In a stretched hydrogen molecule, the places where the two electrons can meet are marked by the ratio $R=4\Pi/\rho^2$. Here $\rho$ is the electron density and $\Pi$ the density of opposite-spin pairs with both electrons at the same point. A closed-shell determinant has $R=1$ everywhere. A covalent singlet, with one electron on each atom, has a layer of $R>1$ around the midplane, whose course can be followed as the internuclear distance $D$ grows. The sections below use fixed hydrogen 1s orbitals and omit ionic terms.

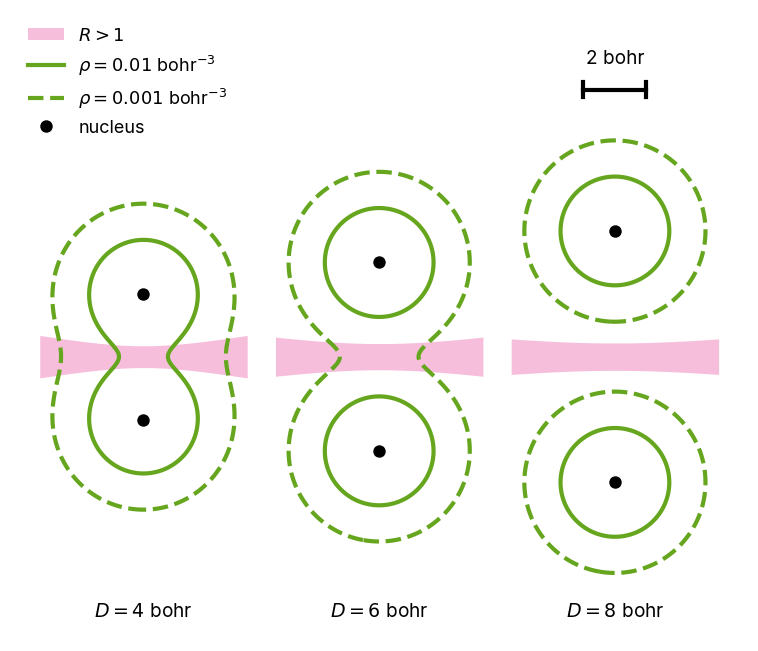

Measured along the molecular axis against the scale bar, the pink layer changes its thickness far less than $D$, which doubles from left to right. With $r_A$ and $r_B$ the distances to the nuclei and $S$ the overlap of the two orbitals,

$$R=\frac{2(1+S^2)}{[\cosh(r_A-r_B)+S]^2}.$$

Between the nuclei on the axis, $|r_A-r_B|$ is twice the distance from the midplane, whatever $D$ is. Only $S$ still alters the thickness, and it dies out with stretching. Off the axis, the edges of the layer are curves of constant $r_A-r_B$: hyperbolas with the nuclei as foci, which flatten as the foci separate.

The contents of the layer do change, as the green contours crossing it show. In the middle panel, the dashed contour has a neck about 2.5 bohr wide. Its narrowest points lie in the midplane, 1.25 bohr from the axis and therefore $\sqrt{3^2+1.25^2}\approx3.25$ bohr from either nucleus; the midpoint is 3 bohr from each. Since the midplane density varies as $e^{-2r_A}$, the midpoint density is

$$0.001\,e^{2(3.25-3)}\approx0.0016\ \text{bohr}^{-3}.$$

At the next separation, the contours have closed around the separate atoms. Neglecting overlap, the midpoint density falls by a factor $e^{-2}\approx0.135$ in this step. The share of all electrons inside the layer, approximately $\tfrac12(D+2)e^{-D}$ at large $D$, falls less steeply, by a factor of 0.169, because the remaining midplane density spreads sideways.

The layer thus empties without closing. At the midpoint, $R$ even tends to 2: electrons become rare there, but their pair density is twice that of a closed-shell determinant with the same $\rho$.

This matters in translated pair-density functional theory, which converts $R$ into an effective spin polarisation: $\zeta=\sqrt{1-R}$ for $R\le1$, and $\zeta=0$ for $R>1$. The layer remains unpolarised at every separation, yet its weight in the energy vanishes. Around each nucleus $R\to0$ and $\zeta\to1$, so the functional gives the energy of two spin-polarised atoms, while the wave function remains a singlet with zero spin density everywhere.